# Why does recovery from a broad trap band add the same charge per decade, whatever $\tau_0$ is?

**Question**

I am modelling how the on-resistance of a GaN transistor recovers after off-state stress. The traps sit at an Al$_2$O$_3$/GaN interface and form a flat band with $D=$ 10¹² cm$^{-2}$ eV$^{-1}$. All of them are filled when recovery starts, the temperature is 300 K, and a trap of depth $E$ has the emission time $\tau_0\exp(E/kT)$.

I was told that the recovered charge grows by $qDkT\ln 10$ per unit area in each decade of time, as long as the emission front lies inside the band, and that $\tau_0$ does not matter. But $\tau_0$ sets the emission time of every trap in the model. How can it drop out of the slope? I would like two derivations that do not lean on each other, and a list of what each one assumes.

---

**Answer**

Changing $\tau_0$ shifts the whole recovery curve along the logarithmic time axis. A shift leaves the slope of a straight stretch unchanged. The first derivation below finds the slope from the emission rate. The second compares two snapshots of the trap occupation and needs no rate.

## Conventions

- $E$ is the depth of a trap below the GaN conduction-band edge, counted positive. The band runs from $E_a$ (shallow edge) to $E_b$ (deep edge).
- $D$ is the number of traps per unit area and unit energy, constant between the edges.
- $q>0$ is the elementary charge, and $k$ is Boltzmann's constant.
- $f(E,t)$ is the fraction of traps at depth $E$ that are still filled at time $t$, with $f(E,0)=1$.
- $N(t)$ is the number of electrons emitted per unit area up to time $t$. The recovered charge is $Q=qN$, taken as a magnitude.

With $\tau(E)=\tau_0e^{E/kT}$, write $\tau_a=\tau(E_a)$ and $\tau_b=\tau(E_b)$. The emitted number is

$$N(t)=D\int_{E_a}^{E_b}\left[1-f(E,t)\right]dE .$$

The emission front $E^*(t)$ is the depth whose emission time equals the elapsed time:

$$\tau(E^*)=t\quad\Longrightarrow\quad E^*(t)=kT\ln\frac{t}{\tau_0}.$$

For the decade from $t$ to $10t$, "the front lies inside the band" means $t\gg\tau_a$ and $10t\ll\tau_b$. In terms of energy, the front starts many $kT$ below the shallow edge and ends many $kT$ above the deep one, because

$$\frac{t}{\tau_a}=e^{[E^*(t)-E_a]/kT},\qquad \frac{10t}{\tau_b}=e^{-[E_b-E^*(10t)]/kT}.$$

The result to be derived is the limit $t/\tau_a\to\infty$, $10t/\tau_b\to0$:

$$\boxed{\,Q(10t)-Q(t)\;\to\; qDkT\ln 10\,}$$

## Derivation 1: add up the emission rates

Let each trap level empty by first-order emission without recapture:

$$\frac{\partial f}{\partial t}=-\frac{f}{\tau(E)}\quad\Longrightarrow\quad f(E,t)=e^{-t/\tau(E)} .$$

The total emission rate per unit area is then

$$\frac{dN}{dt}=D\int_{E_a}^{E_b}\frac{1}{\tau(E)}\,e^{-t/\tau(E)}\,dE .$$

Change the variable from depth to emission rate, $\nu=1/\tau(E)=\tau_0^{-1}e^{-E/kT}$. Differentiation gives $d\nu=-\nu\,dE/kT$, so

$$\nu\,dE=-kT\,d\nu .$$

The factor $1/\tau$ in the integrand is absorbed by the change of variable. The minus sign reverses the limits, since the shallow edge has the larger rate:

$$\frac{dN}{dt}=DkT\int_{1/\tau_b}^{1/\tau_a}e^{-\nu t}\,d\nu=\frac{DkT}{t}\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right).$$

Multiplication by $t$ turns this into the slope on a logarithmic time axis:

$$\frac{dN}{d\ln t}=DkT\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right).\tag{1}$$

Equation (1) holds at every $t>0$. The constant $\tau_0$ enters it through $\tau_a$ and $\tau_b$, which mark the two ends of the straight stretch. Between those ends the first exponential tends to 1 and the second to 0, so the slope tends to $DkT$.

To obtain the gain over a full decade, integrate (1) from $t$ to $10t$:

$$N(10t)-N(t)=DkT\left(\ln 10-\delta\right),$$

$$\delta=\int_t^{10t}\left[\left(1-e^{-s/\tau_b}\right)+e^{-s/\tau_a}\right]\frac{ds}{s}.$$

Both terms in $\delta$ are positive, and both can be bounded. For the first, $1-e^{-x}<x$ gives

$$\int_t^{10t}\left(1-e^{-s/\tau_b}\right)\frac{ds}{s}<\int_t^{10t}\frac{ds}{\tau_b}=\frac{9t}{\tau_b}.$$

For the second, extend the upper limit to infinity and replace $1/s$ by its largest value $1/t$:

$$\int_t^{10t}e^{-s/\tau_a}\frac{ds}{s}<\frac1t\int_t^\infty e^{-s/\tau_a}ds=\frac{\tau_a}{t}e^{-t/\tau_a}.$$

Together,

$$0<\delta<\frac{9t}{\tau_b}+\frac{\tau_a}{t}\,e^{-t/\tau_a}.\tag{2}$$

Both bounds vanish when the front lies inside the band. Multiplying by $q$ gives the boxed result.

## Derivation 2: slide the occupation profile

This route starts again from $N(t)$ and uses neither the emission rate nor the exponential decay law. Suppose that the filled fraction depends on time through the ratio $t/\tau$:

$$f(E,t)=\varphi\!\left(\frac{t}{\tau(E)}\right),$$

where $\varphi$ is continuous, never increases, starts at $\varphi(0)=1$ and tends to 0 at large argument.

Multiply the time by a factor $\lambda>1$. Since $\tau$ is exponential in $E$,

$$\frac{\lambda t}{\tau(E)}=\frac{t}{\tau_0\,e^{(E-kT\ln\lambda)/kT}}=\frac{t}{\tau(E-\Delta)},\qquad \Delta=kT\ln\lambda .$$

Therefore

$$f(E,\lambda t)=f(E-\Delta,t).\tag{3}$$

The later profile is the earlier one, moved deeper by $\Delta$ with its shape unchanged. The distance $\Delta$ contains no $\tau_0$.

Now subtract the two emitted numbers:

$$N(\lambda t)-N(t)=D\int_{E_a}^{E_b}\left[f(E,t)-f(E-\Delta,t)\right]dE .$$

In the second term, take $E-\Delta$ as the new variable. Its range becomes $E_a-\Delta$ to $E_b-\Delta$. Here $f$ outside the band stands for the same formula continued, and no traps are added there. The part common to both ranges cancels, which leaves

$$N(\lambda t)-N(t)=D\left[\int_{E_b-\Delta}^{E_b}f(E,t)\,dE-\int_{E_a-\Delta}^{E_a}f(E,t)\,dE\right].\tag{4}$$

What remains is a strip of width $\Delta$ at each edge. When the front lies inside the band, the deep strip is full and contributes $\Delta$, while the shallow strip is empty and contributes 0.

This can be made precise with bounds. Because $\tau$ grows with $E$ and $\varphi$ never increases, $f$ never decreases with depth. The deep integral therefore lies between $\Delta f(E_b-\Delta,t)$ and $\Delta$. By (3), $f(E_b-\Delta,t)=f(E_b,\lambda t)=\varphi(\lambda t/\tau_b)$. The shallow integral lies between 0 and $\Delta f(E_a,t)=\Delta\,\varphi(t/\tau_a)$. Hence

$$D\Delta\left[\varphi\!\left(\frac{\lambda t}{\tau_b}\right)-\varphi\!\left(\frac{t}{\tau_a}\right)\right]\le N(\lambda t)-N(t)\le D\Delta .\tag{5}$$

With $\lambda=10$ and the front inside the band, the bracket tends to $1-0=1$. Both sides of (5) then meet at $D\Delta=DkT\ln10$, and multiplication by $q$ gives the boxed result again.

The decay law has dropped out as well. A stretched exponential $\varphi(x)=e^{-\sqrt{x}}$ meets the stated conditions and leads to the same charge per decade as $\varphi(x)=e^{-x}$.

## Where $\tau_0$ does show up

The total recovered by a given time does depend on $\tau_0$. For first-order emission, integrate (1) from time zero, where $N=0$:

$$N(t)=DkT\left[\mathrm{Ein}\!\left(\frac{t}{\tau_a}\right)-\mathrm{Ein}\!\left(\frac{t}{\tau_b}\right)\right],\qquad \mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du .$$

A standard identity is $\mathrm{Ein}(x)=\ln x+\gamma+\int_x^\infty e^{-u}\,du/u$, where $\gamma$ is Euler's constant. With the front inside the band, the last integral vanishes at $x=t/\tau_a$, and $\mathrm{Ein}(t/\tau_b)<t/\tau_b$ vanishes too. Since $kT\ln(t/\tau_a)=E^*(t)-E_a$,

$$N(t)\to D\left[E^*(t)-E_a+\gamma kT\right].\tag{6}$$

A tenfold larger $\tau_0$ lowers $E^*$ by $kT\ln10$ and so lowers the total by one decade's worth of charge. The increment from $t$ to $10t$ is a difference of two such totals, and the shift cancels.

## Numbers for your interface band

At 300 K, the front moves by $kT\ln10=$ 59.5 meV per decade. With your $D$, this gives

- 5.95 × 10¹⁰ electrons per cm$^2$ and decade,
- 9.54 × 10⁻⁹ C/cm$^2$ per decade.

To see $\tau_0$ cancel, take a model band with assumed edges $E_a=$ 0.3 eV and $E_b=$ 1.2 eV, and an assumed $\tau_0=$ 1 × 10⁻¹² s. Its edge times are $\tau_a=$ 1.10 × 10⁻⁷ s and $\tau_b=$ 1.44 × 10⁸ s. For the decade from 1 s to 10 s, the bound (2) on $\delta$ is 6.2 × 10⁻⁸.

The table also includes two larger assumed values of $\tau_0$. Its last two columns come from numerical integration over the band with $f=e^{-t/\tau}$.

| $\tau_0$ (s) | front at 1 s (eV) | emitted by 1 s (cm$^{-2}$) | emitted in the next decade (cm$^{-2}$) |
|---|---|---|---|
| 1 × 10⁻¹² | 0.714 | 4.29 × 10¹¹ | 5.95 × 10¹⁰ |
| 1 × 10⁻¹¹ | 0.655 | 3.70 × 10¹¹ | 5.95 × 10¹⁰ |
| 1 × 10⁻¹⁰ | 0.595 | 3.10 × 10¹¹ | 5.95 × 10¹⁰ |

The third column falls by one decade's worth from row to row, as (6) requires. The last column stays the same.

The straight stretches of the three recovery curves are parallel. Each curve shows the emitted number $N(t)$ for one value of $\tau_0$ from the table, with first-order emission at 300 K, $D=$ 10¹² cm$^{-2}$ eV$^{-1}$ and band edges at 0.3 eV and 1.2 eV. A tenfold larger $\tau_0$ moves the whole curve, including the bends at its two ends, one decade to the right.

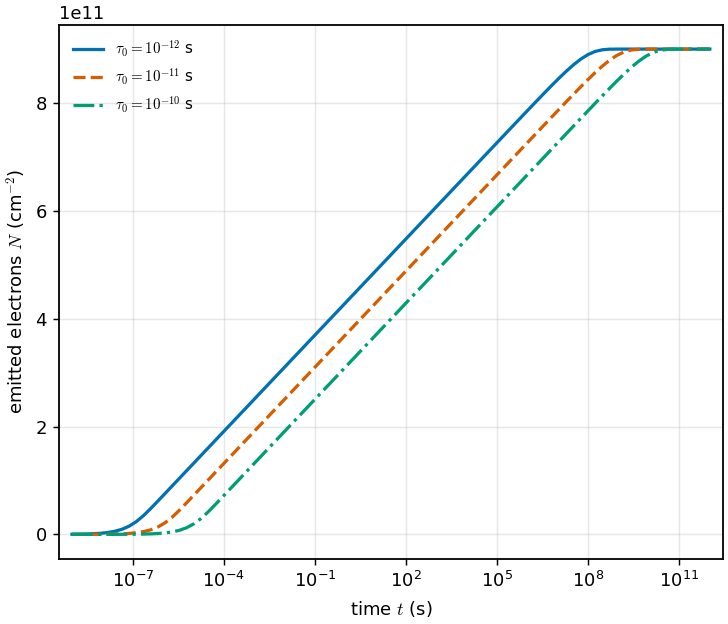

## What this does to the on-resistance

Connecting trapped charge to resistance takes two further premises. Each emitted electron is replaced by one additional electron in the channel, and the channel mobility $\mu$ stays fixed. With channel density $n(t)$, the sheet resistance is $R(t)=1/[q\mu n(t)]$, so

$$\frac{1}{R(10t)}-\frac{1}{R(t)}=q\mu DkT\ln10,\qquad \frac{R(10t)}{R(t)}=\frac{n(t)}{n(t)+DkT\ln10}.$$

Under these premises, the sheet conductance is the quantity that rises linearly with $\ln t$. The fractional drop in resistance shrinks from decade to decade, because $n(t)$ grows. For an assumed channel density of 5 × 10¹² cm$^{-2}$ at 1 s, the sheet resistance falls by 1.18 % over the next decade.

## What each route assumes

**Both routes** assume that

- $D$ is constant across the band, so that it can be taken outside the energy integral;
- every trap is filled at $t=0$;
- the temperature is constant during recovery;
- $\tau=\tau_0e^{E/kT}$, with one $\tau_0$ for all depths;
- the front lies inside the band throughout the decade considered.

**Derivation 1** also assumes first-order emission without recapture, so that each level decays exponentially. In return, it gives the slope at every instant, including the bends at the two ends of the band, through (1).

**Derivation 2** replaces exponential decay by a weaker condition: the filled fraction is a continuous, non-increasing function of $t/\tau$ that runs from 1 to 0. In return, it gives the gain between two times, enclosed by the bounds (5), for every decay law of that kind.

The cancellation of $\tau_0$ has the same root in both. Multiplying $\tau_0$ by a constant multiplies all emission times by that constant, which moves the recovery curve along the $\ln t$ axis without changing its shape.